# Gelfand–Tsetlin counting and the Weyl–Paldus dimension formula

## 1. Conventions and statement

Take $n\ge1$ orthonormal spatial orbitals, each with spin states $\alpha$ and $\beta$. Distribute $N$ electrons over them in all ways that the Pauli principle allows. Set $\hbar=1$. A binomial coefficient $\binom{n}{k}$ vanishes for $k<0$ and for $k>n$. An empty product equals 1.

The operators $f_{i\sigma}^\dagger$ and $f_{i\sigma}$ create and annihilate an electron in orbital $i$ with spin $\sigma$. They obey the canonical anticommutation relations. Define

$$E_{ij}=\sum_\sigma f_{i\sigma}^\dagger f_{j\sigma},\qquad S_+=\sum_i f_{i\alpha}^\dagger f_{i\beta},\qquad S_-=S_+^\dagger,\qquad S_z=\tfrac12(N_\alpha-N_\beta),$$

where $N_\sigma$ counts the electrons of spin $\sigma$. The anticommutation relations give

$$[E_{ij},E_{kl}]=\delta_{jk}E_{il}-\delta_{il}E_{kj},\qquad E_{ij}^\dagger=E_{ji},$$

$$[S_z,S_\pm]=\pm S_\pm,\qquad [S_+,S_-]=2S_z,\qquad [E_{ij},S_\pm]=[E_{ij},S_z]=0. \tag{1}$$

The $E_{ij}$ thus generate the orbital group U($n$), which commutes with the spin group SU(2).

Let $V$ be the space of $N$-electron states with $S_zv=Sv$ and $S_+v=0$. Since $\mathbf S^2=S_-S_++S_z(S_z+1)$, these are the states of total spin $S$ and projection $M=S$. The dimension $D(n,N,S)=\dim V$ is the number of independent spin-$S$ multiplets.

Introduce the Paldus numbers

$$a=\frac N2-S,\qquad b=2S,\qquad c=n-\frac N2-S. \tag{2}$$

They satisfy $a+b+c=n$ and $2a+b=N$. All three are required to be non-negative integers.

An irreducible representation (irrep) of U($n$) is labelled by its highest weight $m_1\ge\dots\ge m_n$. For non-negative weights, $m_i$ is the length of row $i$ of the Young diagram. A **Gelfand pattern** is a triangular array of integers $m_{ik}$, $1\le i\le k\le n$, with top row $m_{in}=m_i$ and with

$$m_{ik}\ge m_{i,k-1}\ge m_{i+1,k}. \tag{3}$$

By the Gelfand–Tsetlin theorem, the patterns label an orthonormal basis of the irrep. Row $k$ is the U($k$) highest weight in the chain $\mathrm U(n)\supset\dots\supset\mathrm U(1)$. The eigenvalue of $E_{kk}$ is the sum of row $k$ minus the sum of row $k-1$.

**Result.** The space $V$ carries the irrep with top row $(2^a,1^b,0^c)$, where exponents count repetitions. The number $G$ of its Gelfand patterns is

$$G=D(n,N,S)=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}. \tag{4}$$

Section 2 identifies the irrep, so that $G=D$. Route A then computes $G$ from the inequalities (3). Route B computes $D$ from the spin algebra.

## 2. The two-column diagram

By (1), $V$ is invariant under U($n$). The representation is unitary and finite-dimensional, so it is a direct sum of irreps. By the theorem of the highest weight, each summand contains one vector $v$, up to a factor, that is an eigenvector of all $E_{ii}$ and obeys $E_{ij}v=0$ for all $i<j$. Its eigenvalues $m_i$ are non-increasing. We find all such vectors in $V$.

The $m_i$ are occupation numbers, so each is 0, 1 or 2. The weight therefore has the form $(2^{a'},1^{b'},0^{c'})$.

The operator $E_{ij}$ moves an electron from orbital $j$ to orbital $i$. It gives zero if $i$ is full or $j$ is empty. The conditions that remain concern pairs $i<j$ of singly occupied orbitals.

For such a pair, $E_{ij}$ annihilates the three triplet states. On the singlet it gives

$$E_{ij}\,\frac{f_{i\alpha}^\dagger f_{j\beta}^\dagger-f_{i\beta}^\dagger f_{j\alpha}^\dagger}{\sqrt2}\,|0\rangle=\sqrt2\,f_{i\alpha}^\dagger f_{i\beta}^\dagger|0\rangle .$$

Hence $E_{ji}E_{ij}$ is 0 on the triplet and 2 on the singlet. Let $P_{ij}$ exchange the two spins; it is $+1$ on the triplet and $-1$ on the singlet. Then

$$E_{ji}E_{ij}=1-P_{ij},\qquad \|E_{ij}v\|^2=\langle v|(1-P_{ij})|v\rangle .$$

So $E_{ij}v=0$ is equivalent to $P_{ij}v=v$. The spin function of the $b'$ open shells must be totally symmetric. The symmetric functions of $b'$ spins one-half form a single multiplet, of spin $b'/2$.

Membership of $V$ now forces $b'=2S=b$, and the electron number forces $a'=a$. With $M=S$ all open shells have spin $\alpha$:

$$v_0=\prod_{i=1}^{a+b}f_{i\alpha}^\dagger\prod_{i=1}^{a}f_{i\beta}^\dagger\,|0\rangle . \tag{5}$$

This determinant does lie in $V$ and meets all the conditions. There is one highest-weight vector, so $V$ is irreducible and $G=D$. Its diagram has $a$ rows of two boxes and $b$ rows of one box. The two columns have lengths $N/2+S$ and $N/2-S$.

## 3. Route A: summing over Gelfand patterns

### Partial hooks

Start with an arbitrary non-increasing top row of non-negative integers. Define the **partial hooks**

$$l_{ik}=m_{ik}+k-i .$$

They decrease strictly along each row. The inequalities (3) become

$$l_{i+1,k}\le l_{i,k-1}\le l_{ik}-1 .$$

Let $G_k(l_1,\dots,l_k)$ count the patterns whose top row has length $k$ and partial hooks $l_1,\dots,l_k$. Removing that row leaves a pattern with $k-1$ rows. Therefore

$$G_k(l_1,\dots,l_k)=\sum_{x_1=l_2}^{l_1-1}\cdots\sum_{x_{k-1}=l_k}^{l_{k-1}-1}G_{k-1}(x_1,\dots,x_{k-1}),\qquad G_1=1. \tag{6}$$

The ranges are disjoint and ordered. Every choice of the $x_i$ is thus an admissible row, and the sums are independent of one another.

### Solution as a determinant

We claim

$$G_k(l_1,\dots,l_k)=\det\left[\binom{l_i}{k-j}\right]_{i,j=1}^{k}. \tag{7}$$

For $k=1$ both sides equal 1. Suppose (7) holds for $k-1$, and insert it in (6). The variable $x_i$ occurs in row $i$ of the determinant and in no other row. By linearity in each row, its sum can be taken inside that row.

Pascal's rule, $\binom{x}{p}=\binom{x+1}{p+1}-\binom{x}{p+1}$, makes each sum telescope:

$$\sum_{x=l_{i+1}}^{l_i-1}\binom{x}{k-1-j}=\binom{l_i}{k-j}-\binom{l_{i+1}}{k-j}.$$

Hence

$$G_k=\det\left[\binom{l_i}{k-j}-\binom{l_{i+1}}{k-j}\right]_{i,j=1}^{k-1}. \tag{8}$$

Now take the $k\times k$ determinant in (7). Its last column consists of ones. Subtract row $i+1$ from row $i$, in the order $i=1,\dots,k-1$. The last column becomes $(0,\dots,0,1)^{\mathsf T}$. Expansion along it gives (8), which completes the induction.

### The Weyl product

The coefficient $\binom{l}{p}$ is a polynomial in $l$ with leading term $l^p/p!$. Column operations remove the lower powers in (7). For $k=n$ and $l_i=m_i+n-i$, this leaves a Vandermonde determinant:

$$G_n=\frac{\det\left[l_i^{\,n-j}\right]}{0!\,1!\cdots(n-1)!}=\frac{\prod_{i<j}(l_i-l_j)}{0!\,1!\cdots(n-1)!}.$$

For fixed $j$, the product of $j-i$ over $i<j$ is $(j-1)!$. The denominator is therefore $\prod_{i<j}(j-i)$, and

$$G_n=\prod_{i<j}\frac{l_i-l_j}{j-i}=\prod_{i<j}\frac{m_i-m_j+j-i}{j-i}. \tag{9}$$

This is Weyl's dimension formula, written as a product over differences of partial hooks.

### Evaluation for two columns

Put $m=(2^a,1^b,0^c)$. The indices fall into three blocks:

- $1\le i\le a$, with $m_i=2$;
- $a<i\le a+b$, with $m_i=1$;
- $a+b<i\le n$, with $m_i=0$.

A pair within one block contributes 1 to (9). Thus $G=\Pi_{21}\Pi_{10}\Pi_{20}$, where the subscripts name the two blocks that are paired.

For fixed $i$ put $t=j-i$. The product over $j$ telescopes by one of the identities

$$\prod_{t=t_0}^{t_1}\frac{t+1}{t}=\frac{t_1+1}{t_0},\qquad \prod_{t=t_0}^{t_1}\frac{t+2}{t}=\frac{(t_1+1)(t_1+2)}{t_0(t_0+1)}.$$

Both also hold for the empty range $t_1=t_0-1$, so empty blocks are covered.

**Blocks 2 and 1.** Put $r=a+1-i$. Then $t$ runs from $r$ to $r+b-1$, and

$$\Pi_{21}=\prod_{r=1}^{a}\frac{b+r}{r}=\frac{(a+b)!}{a!\,b!}.$$

**Blocks 1 and 0.** Put $r=a+b+1-i$. Then $t$ runs from $r$ to $r+c-1$, and

$$\Pi_{10}=\prod_{r=1}^{b}\frac{c+r}{r}=\frac{(b+c)!}{b!\,c!}.$$

**Blocks 2 and 0.** Put $r=a+1-i$. Then $t$ runs from $b+r$ to $b+c+r-1$, and

$$\Pi_{20}=\prod_{r=1}^{a}\frac{(b+c+r)(b+c+r+1)}{(b+r)(b+r+1)}=\frac{n!\,(n+1)!\;b!\,(b+1)!}{(b+c)!\,(b+c+1)!\,(a+b)!\,(a+b+1)!}.$$

Multiply the three factors. The factorials $(a+b)!$ and $(b+c)!$ cancel, and $(b+1)!/b!=b+1$:

$$G=\frac{(b+1)\;n!\,(n+1)!}{a!\,(b+c+1)!\;c!\,(a+b+1)!}.$$

Since $b+c+1=n+1-a$ and $a+b+1=n+1-c$,

$$G(a,b,c)=\frac{b+1}{n+1}\binom{n+1}{a}\binom{n+1}{c}. \tag{10}$$

Finally $\binom{n+1}{c}=\binom{n+1}{a+b+1}$ and $a+b+1=N/2+S+1$. With (2), equation (10) is the formula (4). ∎

### The recursion in Paldus numbers

By (3), an entry below two equal neighbours is fixed. An entry below the boundary between 2 and 1 has two possible values, as has an entry below the boundary between 1 and 0. For $b=0$, an entry below the boundary between 2 and 0 has three. Listing the resulting rows turns (6) into

$$G(a,b,c)=G(a,b,c-1)+G(a,b-1,c)+G(a-1,b+1,c-1)+G(a-1,b,c). \tag{11}$$

Here $G(0,0,0)=1$, and a term with a negative argument is zero. The row sum is $2a+b$, so the four terms have 0, 1, 1 and 2 electrons in the last orbital. Adding that orbital changes the spin $b/2$ by $0$, $+\tfrac12$, $-\tfrac12$ and $0$, respectively.

## 4. Route B: Slater determinants and the spin ladder

### States of fixed projection

Let $\mathcal H_M$ be the space of $N$-electron states with $S_z=M$. It has an orthonormal basis of Slater determinants with $N/2+M$ electrons of spin $\alpha$ and $N/2-M$ of spin $\beta$. The two sets of occupied orbitals are chosen independently, so

$$W(M)=\dim\mathcal H_M=\binom{n}{N/2+M}\binom{n}{N/2-M}. \tag{12}$$

By definition, $V$ is the kernel of the map $S_+:\mathcal H_S\to\mathcal H_{S+1}$. Its dimension follows from the rank of this map.

### The rank of the raising operator

Take a non-zero $w$ in $\mathcal H_{S+1}$. From $S_+S_-=S_-S_++2S_z$,

$$\|S_-w\|^2=\|S_+w\|^2+2(S+1)\|w\|^2>0 .$$

So $S_-:\mathcal H_{S+1}\to\mathcal H_S$ is injective and has rank $W(S+1)$. Its adjoint $S_+$ has the same rank. The rank–nullity theorem gives

$$D=W(S)-W(S+1). \tag{13}$$

If $\mathcal H_{S+1}$ is the zero space, then $V=\mathcal H_S$ and (13) still holds.

### Reduction to one product

Put $p=N/2+S$ and $q=N/2-S$, so that $0\le q\le p\le n$. Equations (12) and (13) give

$$D=\binom np\binom nq-\binom n{p+1}\binom n{q-1}. \tag{14}$$

Express all four coefficients with upper index $n+1$:

$$\binom np=\frac{p+1}{n+1}\binom{n+1}{p+1},\qquad \binom n{p+1}=\frac{n-p}{n+1}\binom{n+1}{p+1},$$

$$\binom nq=\frac{n+1-q}{n+1}\binom{n+1}{q},\qquad \binom n{q-1}=\frac{q}{n+1}\binom{n+1}{q}.$$

These relations include the end cases $p=n$ and $q=0$. Then

$$D=\frac{(p+1)(n+1-q)-(n-p)\,q}{(n+1)^2}\binom{n+1}{q}\binom{n+1}{p+1}.$$

In the numerator the terms in $pq$ cancel, leaving

$$(p+1)(n+1)-q(n+1)=(n+1)(p-q+1).$$

Since $p-q=2S$,

$$D=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1},$$

which is the formula (4). ∎

### Consequences

Summing (13) over spins telescopes. With $W(-M)=W(M)$,

$$\sum_{S\ge|M|}D(n,N,S)=W(M).$$

Sum this over $M$. Each spin $S$ occurs $2S+1$ times, and Vandermonde's convolution sums (12):

$$\sum_S(2S+1)\,D(n,N,S)=\binom{2n}{N}. \tag{15}$$

Division of (4) by (12) gives the ratio of multiplets to determinants at $M=S$:

$$\frac{D}{W(S)}=\frac{(b+1)(n+1)}{(a+b+1)(b+c+1)}. \tag{16}$$

The replacement $N\to2n-N$ leaves (12) unchanged. Hence $D(n,2n-N,S)=D(n,N,S)$. In (10) this particle–hole symmetry is the exchange of $a$ and $c$.

The electron number $N$ is varied in the figure, which shows (4) for $S=0,1,2,3$ at fixed $n=$ 8; only even $N$ count multiplets of these spins, and the curves interpolate between them by continuing the binomial coefficients. Each curve is symmetric about its maximum at half filling, $N=n$, and the triplets are the most numerous throughout the range shown. The points mark the active space with $N=$ 10 that Section 5 treats.

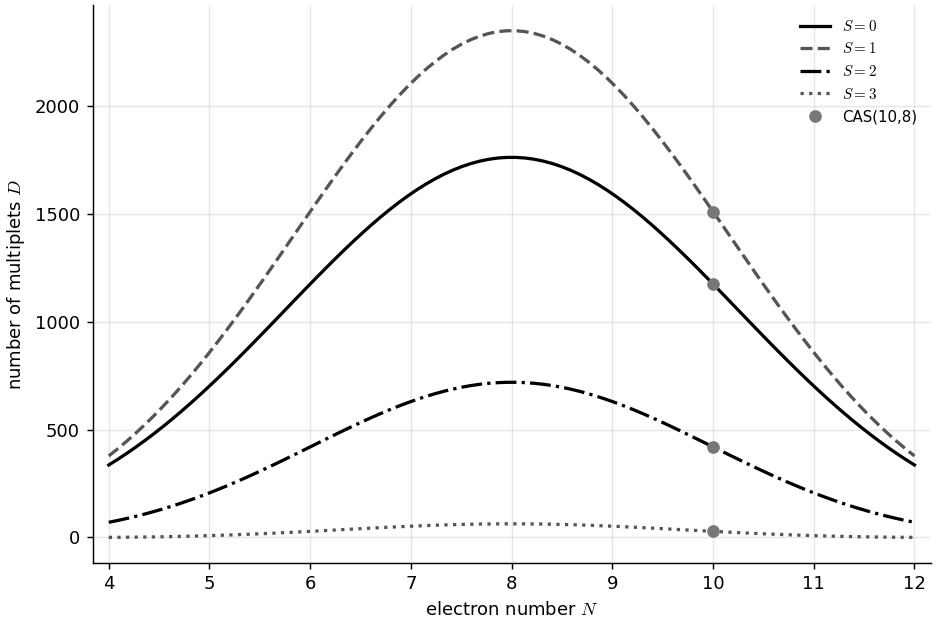

## 5. The CAS(10,8) valence space of N₂

Define the complete active space (CAS) by $N=$ 10 electrons in $n=$ 8 orthonormal orbitals, built from the 2s and the three 2p functions of each atom. The two core orbitals are held doubly occupied. They contribute a single state of spin zero and leave the count unchanged. No spatial symmetry is imposed.

The conditions on (2) allow $S=0,1,2,3$. For the singlet the top row is $(2,2,2,2,2,0,0,0)$, with partial hooks $(9,8,7,6,5,2,1,0)$.

Route A gives:

| $S$ | $(a,b,c)$ | $\Pi_{21}$ | $\Pi_{10}$ | $\Pi_{20}$ | $G$ |
|---|---|---|---|---|---|
| 0 | (5, 0, 3) | 1 | 1 | 1176.0 | 1176 |
| 1 | (4, 2, 2) | 15 | 6 | 16.8 | 1512 |
| 2 | (3, 4, 1) | 35 | 5 | 2.4 | 420 |
| 3 | (2, 6, 0) | 28 | 1 | 1.0 | 28 |

Route B gives:

| $S$ | $W(S)$ | $W(S+1)$ | $D$ | $(2S+1)D$ |
|---|---|---|---|---|
| 0 | 3136 | 1960 | 1176 | 1176 |
| 1 | 1960 | 448 | 1512 | 4536 |
| 2 | 448 | 28 | 420 | 2100 |
| 3 | 28 | 0 | 28 | 196 |

The last column sums to 8008, the total number of determinants, as (15) requires.

A spin-free Hamiltonian on this space is a polynomial in the $E_{ij}$ and commutes with the spin operators. Its $M=0$ matrix, of order 3136, therefore splits into four blocks with the orders $D$ of the table. By (16), the singlet block takes a fraction 0.375 of that dimension.

The recursion (11) sorts the singlet patterns by the occupation of the last orbital. That orbital is empty in 196 patterns, singly occupied in 490 and doubly occupied in 490. Its mean occupation over the patterns is 1.25. This equals $N/n$, because orbital permutations belong to U($n$) and give all $E_{kk}$ the same trace on $V$.

## 6. What each route assumes

**Common premises.** The number of orbitals is finite. The same orthonormal orbitals serve both spin states. The particles are fermions of spin one-half, and all occupations with the given $N$ are admitted. The numbers (2) are non-negative integers. No Hamiltonian enters either derivation, so (4) is independent of orbital shapes, energies and bond length.

**Route A.**

- The count starts from the inequalities (3) and a given top row. Its tools are Pascal's rule, linearity of determinants in their rows and the Vandermonde determinant.
- Equation (9) holds for any non-increasing row of non-negative integers. The restriction to two columns enters in the step from (9) to (10), where it reduces the product to three blocks.
- To read $G$ as the dimension of an irrep, the route needs the Gelfand–Tsetlin theorem.
- To read $G$ as a number of spin multiplets, it also needs Section 2, which rests on complete reducibility and the theorem of the highest weight.
- It uses neither the determinant count (12) nor the rank argument behind (13).

**Route B.**

- The count starts from the Slater basis, the SU(2) commutators and a positive-definite inner product in which $S_-=S_+^\dagger$.
- Equation (13) holds in any finite-dimensional space that is closed under $S_\pm$ and $S_z$, with $W(M)$ counted in that space. Completeness of the active space enters through (12), where the two spin sets are chosen independently.
- It obtains $D$ without patterns, highest weights of U($n$) or the Weyl product.
- To read $D$ as a number of Gelfand patterns, it needs Section 2 and the Gelfand–Tsetlin theorem.

**The two together.** The determinant (5) is a highest-weight vector in $V$, so it generates an irrep inside $V$. Route A, with the Gelfand–Tsetlin theorem, gives the dimension of that irrep. Route B gives the dimension of $V$. The two are equal, so the irrep fills $V$. This proves the irreducibility of $V$ a second time, without the uniqueness argument of Section 2.